Arrhenius barrier of an inhomogeneous graphene–silicon contact

Graphene with charge puddles lies on n-type silicon, and the barrier for electrons varies from patch to patch. I want to know which barrier the current contains and which barrier an Arrhenius plot returns. For a Gaussian spread of mean Φₘ and standard deviation s, I shall obtain two different answers:

barrier in the current: Φeff = Φₘ − s²/(2kT)
local Arrhenius slope: Eₐ = Φₘ − s²/(kT)

The second correction is twice the first. The steps below show why, and they give conditions under which a Gaussian may be used for a barrier that has to stay positive.

1. Premises and conventions

Here q is the elementary charge, k is the Boltzmann constant, and β = 1/(kT). The logarithm ln is natural. The barrier Φ is the height of the silicon conduction-band edge at the interface above the graphene Fermi level.

I write ε for the graphene Fermi level measured from the local Dirac point, and Δ for the height of the silicon band edge above that Dirac point. Then

Φ = Δ − ε.

I take Δ to be the same everywhere. A puddle that raises ε therefore lowers Φ by the same amount, and the standard deviation of ε is also that of Φ. If ε is Gaussian, so is Φ.

The other premises are these.

(a) The patches conduct in parallel. Each is wide enough to have its own barrier, and all see the same applied voltage and temperature.
(b) Electrons cross each barrier by thermionic emission, with Boltzmann occupation and a transmission that is the same constant for all patches, energies and temperatures. Tunnelling and series resistance are left out.
(c) The barrier map does not change with temperature or voltage. Thus Φₘ and s are constants.
(d) P(Φ) is the fraction of contact area per unit barrier energy. It is the Gaussian

P(Φ) = exp[−(Φ − Φₘ)²/(2s²)] / (s√(2π)).

For the first part of the derivation I let Φ run from −∞ to ∞. In section 7 I confine it to the silicon gap and calculate what changes.

2. Current through one patch

Let x point from the silicon into the graphene, and let κ be the electron wave vector. For one isotropic parabolic valley of mass m and full transmission, the equilibrium current density towards the graphene is

j₀ = q · 2/(2π)³ · ∫ d³κ (ħκₓ/m) exp[−β(Φ + ħ²κ²/(2m))], with κₓ > 0.

The factor 2 counts spin. The integral separates into one integral for the motion across the interface and two equal integrals for the motion along it:

∫₀^∞ dκₓ (ħκₓ/m) exp[−βħ²κₓ²/(2m)] = 1/(βħ)
∫ dκ_y exp[−βħ²κ_y²/(2m)] = √(2πm/β)/ħ

Squaring the second, multiplying by the first and inserting the prefactor q/(4π³) gives

j₀ = q m/(2π²ħ³β²) · exp(−βΦ) = A T² exp(−βΦ), A = q m k²/(2π²ħ³).

For several valleys with ellipsoidal energy surfaces I need the power of T alone. The substitution κ = η/√β removes β from the exponent of a quadratic band. The volume element contributes β^(−3/2) and the velocity contributes β^(−1/2). The product is again β^(−2), so every such valley adds a constant times T². A constant transmission also enters A as a factor. From here on A stands for the resulting constant, whatever the masses are.

A forward voltage V raises the electron quasi-Fermi level in the silicon by qV above the graphene Fermi level. I take this quasi-Fermi level to be flat up to the interface. The current from silicon to graphene is then multiplied by exp(βqV). The opposite current keeps its equilibrium value, because the barrier seen from the graphene is unchanged, and at V = 0 the two cancel. The net current density is

j(Φ, V) = A T² exp(−βΦ) [exp(βqV) − 1].

3. Average over the patches

Patch i has area aᵢ and barrier Φᵢ. Parallel currents add, so the current density of the whole contact is the area-weighted mean of the patch values. With P(Φ) as the area distribution,

J(V) = J₀ [exp(βqV) − 1], J₀ = A T² Z(β),
Z(β) = ∫ dΦ P(Φ) exp(−βΦ).

The voltage factor is common to all patches and comes out of the average. What remains is the mean Boltzmann factor Z. I evaluate it by completing the square. Define

μ = Φₘ − βs².

Then

(Φ − μ)² = (Φ − Φₘ)² + 2βs²(Φ − Φₘ) + β²s⁴.

Division by 2s² and rearrangement give

−(Φ − Φₘ)²/(2s²) − βΦ = −(Φ − μ)²/(2s²) − βΦₘ + β²s²/2.

The first term on the right is a Gaussian of the old width about the new centre μ. Its integral, with the prefactor of P, is 1. Hence

Z(β) = exp(−βΦₘ + β²s²/2).

The second term in the exponent is positive. Patches below the mean gain more current than patches equally far above it lose, because the exponential is convex.

4. Barrier in the current

I define Φeff as the barrier that a uniform contact with the same A would need in order to carry the same J₀ at the same temperature:

J₀ = A T² exp(−βΦeff).

Comparison with Z gives βΦeff = βΦₘ − β²s²/2, and therefore

Φeff = Φₘ − s²/(2kT).

This is a statement about the magnitude of the current at one temperature. To find Φeff from a measured J₀, I have to know A.

5. Barrier from the Arrhenius slope

The local Arrhenius barrier is defined by the slope of ln(J₀/T²) against β:

Eₐ = −d ln(J₀/T²)/dβ.

On an axis 1/T the slope is −Eₐ/k. Since ln(J₀/T²) = ln A − βΦₘ + β²s²/2, differentiation gives

Eₐ = Φₘ − βs² = Φₘ − s²/(kT).

The factor of two comes from differentiating the square β². The same result follows from Φeff if I keep its temperature dependence:

Eₐ = d(βΦeff)/dβ = Φeff + β dΦeff/dβ = Φeff − s²/(2kT).

So the slope would equal Φeff if Φeff were constant. Here Φeff falls on cooling, and the slope lies below it by a further s²/(2kT).

There is also a direct meaning. Differentiating Z under the integral gives

Eₐ = ∫ dΦ Φ P(Φ) exp(−βΦ) / ∫ dΦ P(Φ) exp(−βΦ).

Eₐ is the mean barrier weighted by current instead of area. Section 3 showed that the current-weighted distribution is a Gaussian centred at μ, which is Eₐ. By its symmetry, half of J₀ crosses patches with Φ < Eₐ. The area fraction of these patches is

f = ½ erfc[s/(√2 kT)],

because Eₐ lies s/(kT) standard deviations below Φₘ in the area distribution.

6. What a straight line through the data returns

The curve ln(J₀/T²) against β has second derivative s². It bends upwards, and a straight line gives parameters that belong to the temperatures chosen.

Tangent. I draw the tangent at β and extend it to zero inverse temperature. Its intercept is

ln A − βΦₘ + β²s²/2 + βEₐ = ln A − β²s²/2.

The apparent prefactor is therefore

A′ = A exp[−s²/(2k²T²)].

It is smaller than A for any s > 0. The low slope and the low prefactor belong together: A′ exp(−βEₐ) = A exp(−βΦeff). If I combined the slope Eₐ with the true A, I would overestimate J₀ by the factor exp[s²/(2k²T²)].

Two temperatures. Let β₁ and β₂ belong to T₁ and T₂. The line through the two points has the barrier

E₁₂ = −[ln Z(β₁) − ln Z(β₂)]/(β₁ − β₂) = Φₘ − s²(β₁ + β₂)/2,

where I used β₁² − β₂² = (β₁ − β₂)(β₁ + β₂). This is the local slope at the mean inverse temperature, that is, at T* = 2T₁T₂/(T₁ + T₂).

Fixed forward voltage. If I plot J(V) at fixed V instead of J₀, the factor exp(βqV) − 1 also contributes to the slope:

−d ln(J/T²)/dβ = Φₘ − s²/(kT) − qV/[1 − exp(−qV/(kT))].

I must add the last term back before I read off Eₐ.

Missing T². If I plot ln J₀ without division by T², the slope barrier becomes Eₐ + 2kT, since T² is proportional to β^(−2).

Separation of mean and spread. When A is known, Φeff and Eₐ at one temperature determine both parameters:

Φₘ = 2Φeff − Eₐ
s² = 2kT(Φeff − Eₐ)

The first relation cancels the two corrections, and the second uses their difference.

7. Barriers confined to the silicon gap

A Gaussian over all energies contains negative barriers, and for these exp(−βΦ) is largest. I now require the Fermi level to lie in the gap G on every patch, so that 0 < Φ < G. The area distribution is the same Gaussian cut off at the two ends and normalised again. I keep the patch law of section 2 on this whole interval.

Let g(z) = exp(−z²/2)/√(2π), and define the distances of the current-weighted centre from the two edges in units of s:

z₀ = μ/s, z₁ = (G − μ)/s.

Let W(β) be the part of the shifted Gaussian that lies between the edges:

W(β) = ½[erf(z₀/√2) + erf(z₁/√2)].

The square is completed as before, and the cut distribution gives

Z_c(β) = exp(−βΦₘ + β²s²/2) W(β)/W(0).

Since dμ/dβ = −s², I have dz₀/dβ = −s and dz₁/dβ = s. Thus dW/dβ = s[g(z₁) − g(z₀)], and the slope barrier is

E_c = Φₘ − s²/(kT) + s[g(z₀) − g(z₁)]/W(β).

The additional term has a magnitude of at most s[g(z₀) + g(z₁)]/W. It vanishes when both z₀ and z₁ become large, because then g → 0 and W → 1. The simple slope formula is thus recovered if

Φₘ − s²/(kT) ≫ s and G − Φₘ + s²/(kT) ≫ s.

How does the first condition relate to the plainer condition that s²/(kT) be well below Φₘ? I set s²/(kT) = aΦₘ and kT = bΦₘ. Then s = Φₘ√(ab), and

z₀ = (1 − a)/√(ab).

Boltzmann occupation already asks for b ≪ 1. If a ≪ 1 as well, z₀ is large and the first condition is met.

At the temperature kT = s²/Φₘ the uncut formula gives Eₐ = 0. The cut distribution does not: with z₀ = 0 and a distant upper edge, E_c = s√(2/π). Below that temperature the uncut formula turns negative, while E_c stays positive because it is a mean of positive barriers.

The effective barrier changes too. Inserting Z_c into its definition gives Φₘ − s²/(2kT) − kT ln[W(β)/W(0)]. When both W(β) and W(0) are close to 1, the logarithm vanishes and section 4 is recovered.

8. A finite number of patches

The integral over P replaces a sum over real patches. To see when this is justified, I take n patches of equal area with independent barriers drawn from the uncut Gaussian. The weight of patch i is wᵢ = exp(−βΦᵢ)/Z, which has mean 1. Its mean square follows from the result for Z at twice the inverse temperature:

⟨w²⟩ = Z(2β)/Z(β)² = exp(β²s²).

The relative standard deviation of J₀ from one contact to another is therefore

δJ/J₀ = √{[exp(β²s²) − 1]/n}.

For the slope I differentiate ln[(1/n) Σ exp(−βΦᵢ)] and keep the first order in the deviation of the sum from its mean. This gives

δE = (1/n) Σ (Φᵢ − μ)wᵢ.

Each term has mean zero, since μ is the current-weighted mean. For the variance I need ⟨(Φ − μ)²w²⟩. The factor w² shifts the Gaussian to the centre Φₘ − 2βs², which lies βs² below μ. The mean square distance from μ is then s² + β²s⁴, and

standard deviation of the slope barrier = s √{exp(β²s²)(1 + β²s²)/n}.

Both deviations fall as 1/√n and rise steeply with s/(kT). The averaged formulas require n to be large enough for both to be small.

9. Numerical illustration: graphene on silicon with puddles

I consider a contact of area 10⁻⁴ cm² at 300 K. For the model I assume a mean barrier of 0.65 eV, a puddle-induced standard deviation of 60 meV, and independent square patches with an assumed edge of 20 nm. The upper edge of the barrier range is the silicon gap, G = 1.12 eV (compiled value at 300 K, Wing 2021), which I hold fixed.

The thermal energy is kT = 25.9 meV, so s/(kT) = 2.32. The two corrections are

s²/(2kT) = 69.6 meV
s²/(kT) = 139 meV

and the two barriers are

Φeff = 0.580 eV
Eₐ = 0.511 eV

Eₐ lies twice as far below Φₘ as Φeff does at every temperature shown. The two barriers of the uncut Gaussian are plotted against temperature, with Φₘ = 0.65 eV and s = 60 meV held fixed. On cooling both fall, and the gap between them widens.

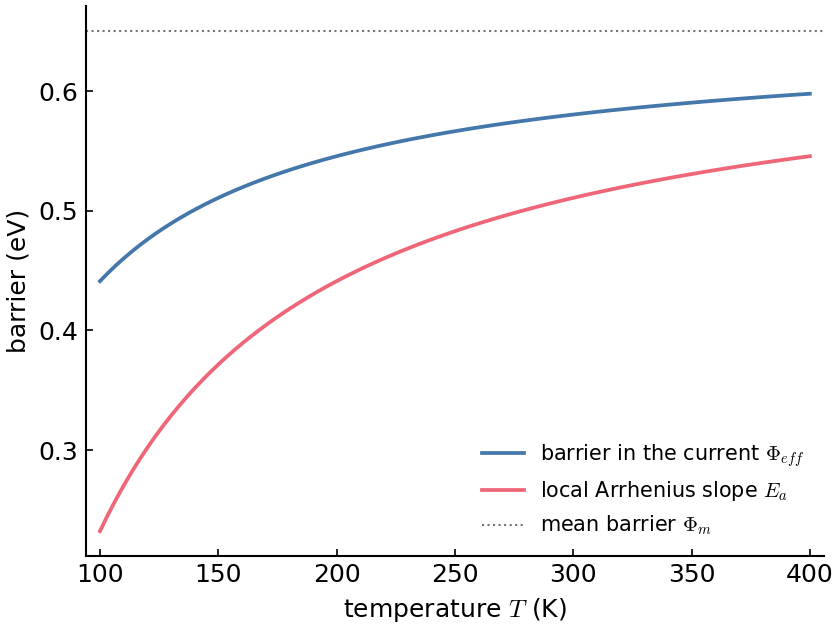

First I check the conditions. The current-weighted centre lies z₀ = 8.51 standard deviations above zero barrier and z₁ = 10.2 below the gap edge. The bound on the cut-off term in the slope is 4.4 × 10⁻¹⁸ eV, which is less than a millionth of s. The contact has n = 2.50 × 10⁷ patches. The relative standard deviation of J₀ is 0.29 percent, and that of the slope barrier in absolute terms is 0.45 meV.

Next I look at the current. The puddles raise J₀ by a factor 14.8 over a uniform contact with barrier Φₘ. Half of the current crosses 1.01 percent of the area. The tangent to the Arrhenius plot has an apparent prefactor A′ = 0.0677 A.

Finally I take J₀ at 280 K and 320 K and draw a line through the two values of ln(J₀/T²). Its barrier is E₁₂ = 0.510 eV, the local slope at T* = 298.7 K. Reading this number as the mean barrier would put Φₘ too low by 140 meV. For this model contact at 300 K, the current contains a barrier of 0.580 eV, while its local Arrhenius slope gives 0.511 eV.